Dear colleague,

A fixed point dipole with an impenetrable core binds an electron if its moment exceeds $D_c=0.6393\,ea_0$, which is $1.625$ debye, and binds none otherwise, whatever the radius of the core. I shall derive this value for you, find the moments at which further angular channels begin to bind, and work out the levels above the threshold. The argument has two parts: the radial motion binds when a certain angular eigenvalue lies below $-1/4$, and a three-term recurrence determines the moment at which this happens.

\paragraph{Premises and units.}
I consider one electron, of mass $m_e$ and charge $-e$, which obeys the nonrelativistic Schr\"odinger equation without spin-dependent forces. The source of the field is neutral, and its position and orientation are fixed. Its dipole moment has magnitude $D>0$ and points along the positive $z$ axis, from the negative towards the positive charge. With $\theta$ the polar angle, the potential energy outside a sphere of radius $r_0$ is taken to be
\begin{equation}
V(r,\theta)=-\frac{eD\cos\theta}{4\pi\varepsilon_0r^2},\qquad r>r_0 .
\label{eq:V}
\end{equation}
The sphere is a hard wall, so the wave function vanishes at $r=r_0$. The radius $r_0>0$ is arbitrary, and the bare point dipole is understood as the limit $r_0\to0$. Later I shall replace the wall by a core that the electron can enter. The zero of energy is that of an electron at rest at infinity, and by a bound state I mean a normalisable solution with energy $E<0$.

Lengths are measured in $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$, energies in $E_h=\hbar^2/(m_ea_0^2)$ and the angular momentum $\mathbf L$ in $\hbar$. Writing the Laplacian in spherical coordinates gives the Hamiltonian
\begin{equation}
H=-\frac{1}{2r}\frac{\partial^2}{\partial r^2}\,r+\frac{L^2-\lambda\cos\theta}{2r^2},
\qquad
\lambda=\frac{2m_eeD}{4\pi\varepsilon_0\hbar^2}=\frac{2D}{ea_0}.
\label{eq:H}
\end{equation}
The pure number $\lambda$ is thus twice the moment in atomic units.

\paragraph{Separation into channels.}
The centrifugal term and the dipole term in \eqref{eq:H} have the same dependence on $r$, so all the angular dependence sits in one operator. Its eigenvalue problem is
\begin{equation}
(L^2-\lambda\cos\theta)\,\Phi=\gamma\,\Phi .
\label{eq:ang}
\end{equation}
The operator differs from $L^2$ by a bounded real function. It therefore has, like $L^2$, a complete orthonormal set of eigenfunctions, with real eigenvalues that tend to $+\infty$. It also commutes with $L_z$, so the eigenfunctions can be labelled by the magnetic quantum number $m$ and by an index $k=0,1,2,\dots$ that counts the eigenvalues $\gamma_{mk}$ upwards at fixed $m$. I call each pair $(m,k)$ a channel.

Expand the wave function as $\psi=\sum_{m,k}u_{mk}(r)\,\Phi_{mk}/r$. The $\Phi_{mk}$ do not depend on $r$ and the wall is spherical, so neither the equation nor the boundary condition couples different channels. Dropping the labels, we have in each channel
\begin{equation}
-u''+\frac{\gamma}{r^2}\,u=2Eu,\qquad u(r_0)=0,
\label{eq:rad}
\end{equation}
where a prime denotes $d/dr$. The dipole binds precisely when at least one of these equations has a normalisable solution with $E<0$.

\paragraph{No binding for $\gamma\ge-1/4$.}
Equation \eqref{eq:rad} is real, so we may take $u$ real. Expanding the square and the derivative on the right verifies the identity
\begin{equation}
u'^2-\frac{u^2}{4r^2}=\Bigl(u'-\frac{u}{2r}\Bigr)^2+\Bigl(\frac{u^2}{2r}\Bigr)'.
\label{eq:id}
\end{equation}
Suppose that a bound state exists. Multiply \eqref{eq:rad} by $u$, integrate from $r_0$ to infinity, integrate the first term by parts and use \eqref{eq:id}. The boundary terms vanish at $r_0$ because of the wall, and at infinity because a normalisable solution with $E<0$ decays exponentially. What remains is
\begin{equation}
2E\int_{r_0}^\infty u^2\,dr=\int_{r_0}^\infty\Bigl(u'-\frac{u}{2r}\Bigr)^2dr+\Bigl(\gamma+\frac14\Bigr)\int_{r_0}^\infty\frac{u^2}{r^2}\,dr .
\label{eq:hardy}
\end{equation}
For $\gamma\ge-1/4$ the right side cannot be negative, whereas the left side is negative. Such a channel has no bound state for any $r_0$. This includes the range $-1/4\le\gamma<0$, in which the radial potential is attractive at every distance.

\paragraph{Infinitely many levels for $\gamma<-1/4$.}
Now put
\begin{equation}
s=\sqrt{-\gamma-\tfrac14}>0,\qquad E=-\tfrac12\kappa^2,\qquad x=\kappa r,\qquad u=\sqrt r\,f(x),
\label{eq:s}
\end{equation}
with $\kappa>0$. Since $u''=\kappa^2\sqrt r\,[f_{xx}+f_x/x-f/(4x^2)]$, equation \eqref{eq:rad} becomes
\begin{equation}
x^2f_{xx}+xf_x-(x^2-s^2)f=0 .
\end{equation}
This is the modified Bessel equation of imaginary order $is$. Its solution that decays at infinity is, up to a factor,
\begin{equation}
K_{is}(x)=\int_0^\infty\exp(-x\cosh t)\cos(st)\,dt ,
\label{eq:K}
\end{equation}
and the wall requires $K_{is}(\kappa r_0)=0$. Each positive zero of $K_{is}$ therefore gives one bound state.

To locate the zeros I use the connection formula $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\pi\nu)$. For real $x>0$ the functions $I_{is}$ and $I_{-is}$ are complex conjugates. Writing $I_{is}=\rho\exp(i\Theta)$ with real $\rho$ and $\Theta$, we obtain
\begin{equation}
K_{is}(x)=-\frac{\pi}{\sinh\pi s}\,\rho(x)\sin\Theta(x).
\label{eq:Kphase}
\end{equation}
The power series of $I_{is}$ is
\begin{equation}
I_{is}(x)=\frac{(x/2)^{is}}{\Gamma(1+is)}\,S(x),\qquad
S(x)=\sum_{j=0}^\infty\frac{(x^2/4)^j}{j!\,(1+is)_j},
\end{equation}
where $(1+is)_j=(1+is)(2+is)\cdots(j+is)$ and $(1+is)_0=1$. The phase is then
\begin{equation}
\Theta(x)=s\ln\frac x2-\varphi+\arg S(x),\qquad \varphi=\arg\Gamma(1+is).
\label{eq:phase}
\end{equation}
Both arguments are taken on continuous branches, with $\varphi=0$ at $s=0$ and $\arg S=0$ at $x=0$.

The Wronskian of $I_\nu$ and $I_{-\nu}$ is $-2\sin(\pi\nu)/(\pi x)$. In terms of modulus and phase the same Wronskian is $-2i\rho^2\,d\Theta/dx$, so that
\begin{equation}
\rho^2\,\frac{d\Theta}{dx}=\frac{\sinh\pi s}{\pi x}>0 .
\end{equation}
Hence $\rho$ has no zero and $\Theta$ increases strictly. By \eqref{eq:phase} it starts from $-\infty$ at $x\to0$. For large $x$, $I_{is}(x)$ approaches the positive function $\exp(x)/\sqrt{2\pi x}$ in ratio, uniformly for bounded $s$, so $\Theta$ tends to a multiple of $2\pi$. That multiple depends continuously on $s$ and must equal its value at $s=0$, where $I_0$ is positive and $\Theta$ vanishes. The phase thus rises from $-\infty$ towards zero and passes once through each value $-n\pi$ with $n=1,2,\dots$ By \eqref{eq:Kphase} these passages are the zeros $x_1>x_2>\cdots$ of $K_{is}$, and the levels are
\begin{equation}
E_n=-\frac{x_n^2}{2r_0^2},\qquad
x_n=2\exp\frac{\varphi-n\pi-\arg S(x_n)}{s}.
\label{eq:levels}
\end{equation}
There are infinitely many of them, and $x_n\to0$ as $n$ grows. Since $|(1+is)_j|\ge1$, the series obeys $|S(x)-1|\le\exp(x^2/4)-1$, so $\arg S(x_n)$ tends to zero as well. For $n\to\infty$ we therefore have
\begin{equation}
x_n\simeq2\exp\frac{\varphi-n\pi}{s},\qquad
\frac{E_n}{E_{n+1}}\to\exp\frac{2\pi}{s}.
\label{eq:ladder}
\end{equation}
The levels accumulate at zero energy in a geometric sequence whose ratio is set by $\gamma$.

The numbers $x_n$ do not contain $r_0$. As $r_0\to0$ at fixed $\gamma<-1/4$, every $E_n$ in \eqref{eq:levels} goes to $-\infty$, so the energy of the bare point dipole has no lower bound in such a channel. You need a core radius to assign energies to the levels, but the criterion for their existence, $\gamma<-1/4$, is the same for every radius. It remains to translate this criterion into a condition on $\lambda$.

\paragraph{The angular recurrence.}
At fixed $m$, expand $\Phi=\sum_{l\ge|m|}a_lY_{lm}$ in normalised spherical harmonics with Condon--Shortley phases. They satisfy $L^2Y_{lm}=l(l+1)Y_{lm}$ and
\begin{equation}
\cos\theta\,Y_{lm}=c_{l+1}Y_{l+1,m}+c_lY_{l-1,m},\qquad
c_l=\sqrt{\frac{l^2-m^2}{4l^2-1}},
\end{equation}
with $c_{|m|}=0$. Inserting the expansion in \eqref{eq:ang} and comparing the coefficients of $Y_{lm}$ gives
\begin{equation}
\bigl[l(l+1)-\gamma\bigr]a_l=\lambda\,\bigl(c_la_{l-1}+c_{l+1}a_{l+1}\bigr),\qquad l\ge|m| .
\label{eq:rec}
\end{equation}
For given $\gamma$ and $\lambda>0$, the first coefficient $a_{|m|}$ fixes all the others. The eigenvalues at fixed $m$ are therefore simple, and the $a_l$ can be taken real. Because $m$ enters through $m^2$, the channels $(m,k)$ and $(-m,k)$ have the same eigenvalue.

We have to count the eigenvalues below $-1/4$. Since $l(l+1)+1/4=(l+1/2)^2$, the relevant quadratic form is
\begin{equation}
Q=\langle\Phi|L^2+\tfrac14-\lambda\cos\theta|\Phi\rangle
=\sum_{l\ge|m|}\bigl(l+\tfrac12\bigr)^2a_l^2-2\lambda\sum_{l>|m|}c_la_{l-1}a_l .
\label{eq:Q}
\end{equation}
By the min--max principle, the number of binding channels with the given $m$ equals the largest dimension of a subspace on which $Q$ is negative. An invertible change of variables does not alter this dimension. With $y_l=(l+1/2)a_l$ the form becomes
\begin{equation}
Q=y\cdot y-\lambda\,y\cdot Ty ,
\label{eq:QT}
\end{equation}
where $T$ is a symmetric tridiagonal matrix with zeros on the diagonal and
\begin{equation}
T_{l-1,l}=T_{l,l-1}=b_l=\frac{c_l}{(l-\frac12)(l+\frac12)}=\frac{4\sqrt{l^2-m^2}}{(4l^2-1)^{3/2}} .
\label{eq:b}
\end{equation}
This matrix does not contain $\lambda$. Its entries tend to zero as $l$ grows, so it is a compact operator and has an orthonormal basis of eigenvectors. Call its positive eigenvalues $\tau_{m0}>\tau_{m1}>\cdots$. In that basis \eqref{eq:QT} is a sum of squares with coefficients $1-\lambda\tau$, and it has one negative direction for each $k$ with $\lambda\tau_{mk}>1$. Consequently the channel $(m,k)$ binds precisely when
\begin{equation}
\lambda>\lambda_{mk}=\frac{1}{\tau_{mk}} .
\label{eq:thr}
\end{equation}
Each channel has a single threshold, and once open it stays open as the moment increases.

The thresholds increase with $k$ by construction. To compare different $m$, recall that $\tau_{m0}$ is the maximum of $y\cdot Ty$ over unit vectors. No $b_l$ is negative, so the maximum is reached with all $y_l\ge0$. Raising $|m|$ by one removes the first component of $y$ and lowers every remaining $b_l$, which lowers the maximum. Hence $\lambda_{m0}$ increases with $|m|$, and the first channel to open is $(0,0)$. The critical coupling is $\lambda_c=\lambda_{00}$.

\paragraph{The critical value.}
Truncate the expansion by setting $a_l=0$ for $l>p$. A subspace on which the truncated form is negative is also one on which $Q$ is negative, so every truncation gives an upper bound on each threshold that it contains.

For $m=0$ and $p=1$ we keep the terms $l=0$ and $l=1$, with $c_1=1/\sqrt3$. The two equations \eqref{eq:rec} have a nonzero solution if $\gamma(\gamma-2)=\lambda^2/3$, and the lower root is
\begin{equation}
\gamma=1-\sqrt{1+\lambda^2/3}.
\end{equation}
This is a variational upper bound on $\gamma_{00}$, so the lowest channel is attractive for every nonzero moment. The root reaches $-1/4$ when $\lambda^2/3=9/16$, which gives the two-term threshold
\begin{equation}
\lambda^{(2)}=\frac{\sqrt{27}}{4}=\frac1{b_1}=1.2990.
\end{equation}
With three terms the characteristic equation of $T$ is $\tau(\tau^2-b_1^2-b_2^2)=0$, where $b_2=8/15^{3/2}$, and therefore
\begin{equation}
\lambda^{(3)}=\frac{1}{\sqrt{b_1^2+b_2^2}}=1.2787.
\end{equation}

To know how far such values lie above the true threshold, you also need a lower bound. Split \eqref{eq:Q} into the truncated form $Q_p$, the part containing the coefficients with $l>p$ alone, and the single term that couples the two. Because $|\cos\theta|\le1$, the second part is at least $g\sum_{l>p}a_l^2$, where $g=(p+3/2)^2-\lambda$. Choose $p$ large enough that $g>0$. Since $c_{p+1}<1$, the coupling term obeys
\begin{equation}
2\lambda c_{p+1}|a_pa_{p+1}|\le g\,a_{p+1}^2+\frac{\lambda^2}{g}\,a_p^2 ,
\end{equation}
as follows from $(g|a_{p+1}|-\lambda|a_p|)^2\ge0$. Adding the three parts, we find
\begin{equation}
Q\ge Q_p-\frac{\lambda^2}{g}\,a_p^2 .
\label{eq:lower}
\end{equation}
The right side is the form of a finite matrix, namely that of $Q_p$ with its last diagonal entry lowered by $\lambda^2/g$. The full form cannot have more negative directions than this matrix has negative eigenvalues. If it has at most $k$ of them at some $\lambda$, the channel $(m,k)$ is still closed there.

Diagonalising $T$ with twelve terms, $p=|m|+11$, gives the following thresholds, with the moments $D_{mk}=\lambda_{mk}\,ea_0/2$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$|m|$ & $k$ & $\lambda_{mk}$ & $D_{mk}/ea_0$ & $D_{mk}$ in debye\\
\hline
0 & 0 & $1.2786$ & $0.6393$ & $1.625$\\
1 & 0 & $7.5839$ & $3.792$ & $9.638$\\
0 & 1 & $15.094$ & $7.547$ & $19.18$\\
2 & 0 & $19.058$ & $9.529$ & $24.22$\\
1 & 1 & $28.224$ & $14.11$ & $35.87$\\
\hline
\end{tabular}
\end{center}
When $\lambda$ is set one part in $10^{6}$ below any of these values, taken before rounding, the matrix in \eqref{eq:lower} has at most $k$ negative eigenvalues. Each threshold is thus enclosed to that relative accuracy. The first row is the result I announced:
\begin{equation}
\lambda_c=1.2786,\qquad
D_c=\frac{\lambda_c}{2}\,ea_0=0.6393\,ea_0=1.625\ \mathrm{debye}.
\label{eq:Dc}
\end{equation}
The two-term value $\sqrt{27}/4$ exceeds $\lambda_c$ by $1.6$ per cent.

By the ordering in $k$ and $|m|$ proved above, every channel absent from the table opens later than the third row. The first three rows are therefore the first three thresholds. One channel binds above $D_c$; the degenerate pair $m=\pm1$ joins it at $3.79\,ea_0$; and the second channel with $m=0$ opens at $7.55\,ea_0$. Each open channel carries its own infinite sequence \eqref{eq:levels}, with its own value of $s$.

The eigenvalues $\gamma_{00}$, $\gamma_{\pm1,0}$ and $\gamma_{01}$ fall through the line $\gamma=-1/4$ one after another as the moment grows, at 1.625, 9.638 and 19.18 debye, and each crossing opens a channel. The curves in the figure come from the recurrence \eqref{eq:rec} with twelve terms and do not depend on the core radius. You can see that $\gamma_{00}$ is negative for every nonzero moment, but reaches the line only at $D_c$.

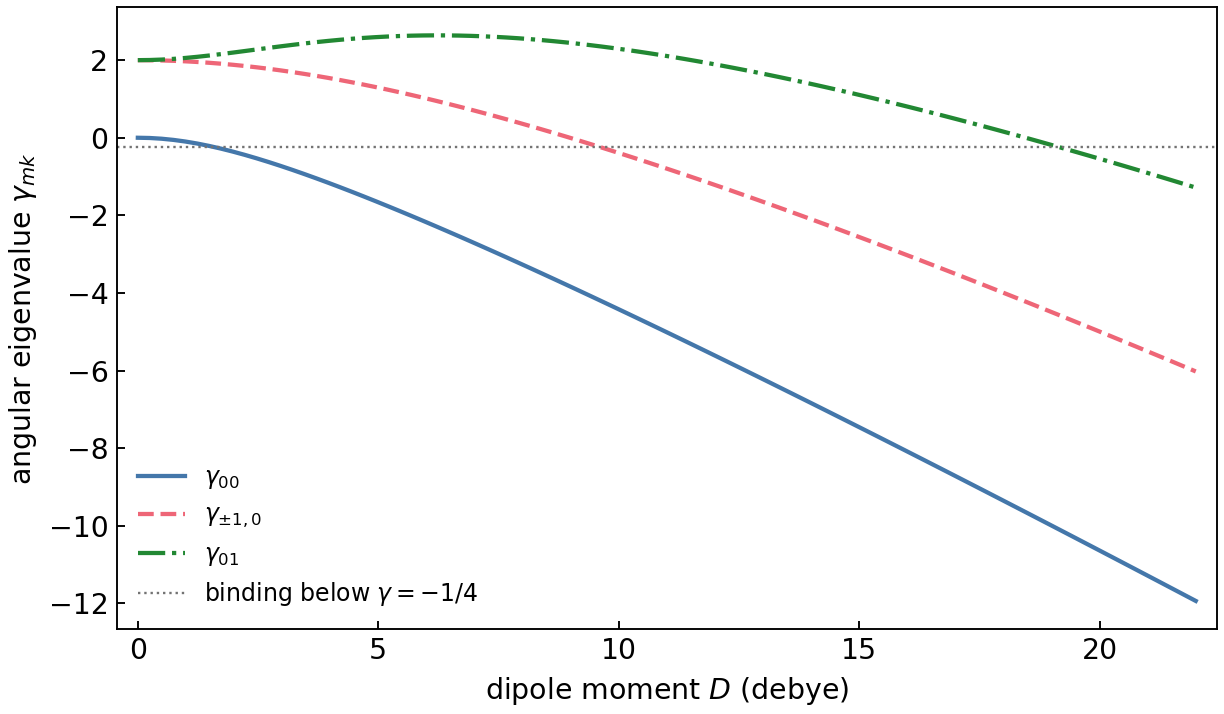

\paragraph{Just above the threshold.}
The eigenvalue $\gamma_{00}$ is simple, so the Hellmann--Feynman theorem applies to it. At $\lambda_c$ it gives
\begin{equation}
\chi\equiv-\frac{d\gamma_{00}}{d\lambda}=\langle\cos\theta\rangle=0.362,
\end{equation}
where the number is the slope of the twelve-term eigenvalue. The sign follows from $Q=0$ at threshold, which reads $\lambda_c\langle\cos\theta\rangle=\langle L^2\rangle+1/4>0$: the electron is displaced towards the positive end of the dipole. By \eqref{eq:s}, $s^2=\chi(\lambda-\lambda_c)$ to first order in $\lambda-\lambda_c$.

As $s\to0$ the phase $\Theta$ tends to zero at every fixed $x$, so the point $x_1$ at which it equals $-\pi$ moves to the origin. Both $\varphi$ and $\arg S$ are smooth in $s$ and vanish at $s=0$, so their quotients by $s$ in \eqref{eq:levels} stay bounded. The lowest level therefore behaves as
\begin{equation}
\ln\bigl(r_0^2|E_1|\bigr)=-\frac{2\pi}{\sqrt{\chi(\lambda-\lambda_c)}}+O(1),\qquad \lambda\to\lambda_c^+ .
\end{equation}
You can read off that the binding energy vanishes faster than any power of $D-D_c$.

\paragraph{A core that the electron can enter.}
Replace the wall by any bounded real potential in $r<r_0$, spherical or not, and keep \eqref{eq:V} outside. The potential tends to zero at infinity, so the continuous spectrum begins at $E=0$, and the min--max principle counts the bound states through the energy integral $\int(\frac12|\nabla\psi|^2+V|\psi|^2)\,d^3r$.

For $D>D_c$, take the hard-wall states and continue them by zero into the core. They are continuous, have finite kinetic energy, and span a space of infinite dimension on which the energy is negative. There are thus still infinitely many bound states.

For $D\le D_c$, divide the energy integral at $r_0$ and expand the outer part in channels. It suffices to consider real radial functions, since the real and imaginary parts contribute separately. The radial gradient gives $r^2[(u/r)']^2=u'^2-(u^2/r)'$, and with \eqref{eq:id} each channel contributes to twice the outer energy the amount
\begin{equation}
\int_{r_0}^\infty\Bigl(u'-\frac{u}{2r}\Bigr)^2dr+\Bigl(\gamma+\frac14\Bigr)\int_{r_0}^\infty\frac{u^2}{r^2}\,dr+\frac{u(r_0)^2}{2r_0}.
\end{equation}
None of these terms is negative, so the total energy is at least the inner part. The inner part is the energy of a particle in a ball, with a bounded potential and the Neumann condition at the surface. That problem has a discrete spectrum, bounded below and tending to $+\infty$, and hence finitely many negative eigenvalues. The full problem has at most that many bound states, and it has none if the core potential is nowhere negative. For every bounded core, then, the moment \eqref{eq:Dc} separates a finite number of bound states, possibly zero, from an infinite number.

\paragraph{A numerical illustration.}
As a stand-in for acetone, take a model molecule consisting of a fixed point dipole with an assumed moment of $2.88$ debye and a hard wall at an assumed radius of $0.2$ nm. The numbers that follow are those of this model. The moment is $1.133\,ea_0$, or $1.77$ times the critical one, and $\lambda=2.266$. This lies between $\lambda_{00}$ and $\lambda_{10}$, so the channel $(0,0)$ binds and all others are closed. The recurrence \eqref{eq:rec} with twelve terms gives
\begin{equation}
\gamma_{00}=-0.6898,\qquad \gamma_{\pm1,0}=1.75,\qquad \gamma_{01}=2.34.
\end{equation}
In the open channel $s=0.6631$ and $\varphi=-0.286$, and the closed form in \eqref{eq:ladder} yields
\begin{equation}
x_1=0.0114,\qquad x_2=9.97 \times 10^{-5}.
\end{equation}
The integral \eqref{eq:K} changes sign within one part in $10^{4}$ of each of these values, taken before rounding, so the closed form locates the first two zeros to that accuracy. In ordinary units the binding energies are $|E_n|=\hbar^2x_n^2/(2m_er_0^2)$, that is,
\begin{equation}
|E_1|=0.123\ \mathrm{meV},\qquad |E_2|=9.46 \times 10^{-6}\ \mathrm{meV}.
\end{equation}
The ground state has the decay length $1/\kappa=r_0/x_1=17.6$ nm, which is $88$ times the radius of the wall. If you double that radius, each binding energy falls to a quarter and each decay length doubles. The single open channel and the limiting ratio of successive levels, $\exp(2\pi/s)=1.30 \times 10^{4}$, are fixed by the assumed moment alone.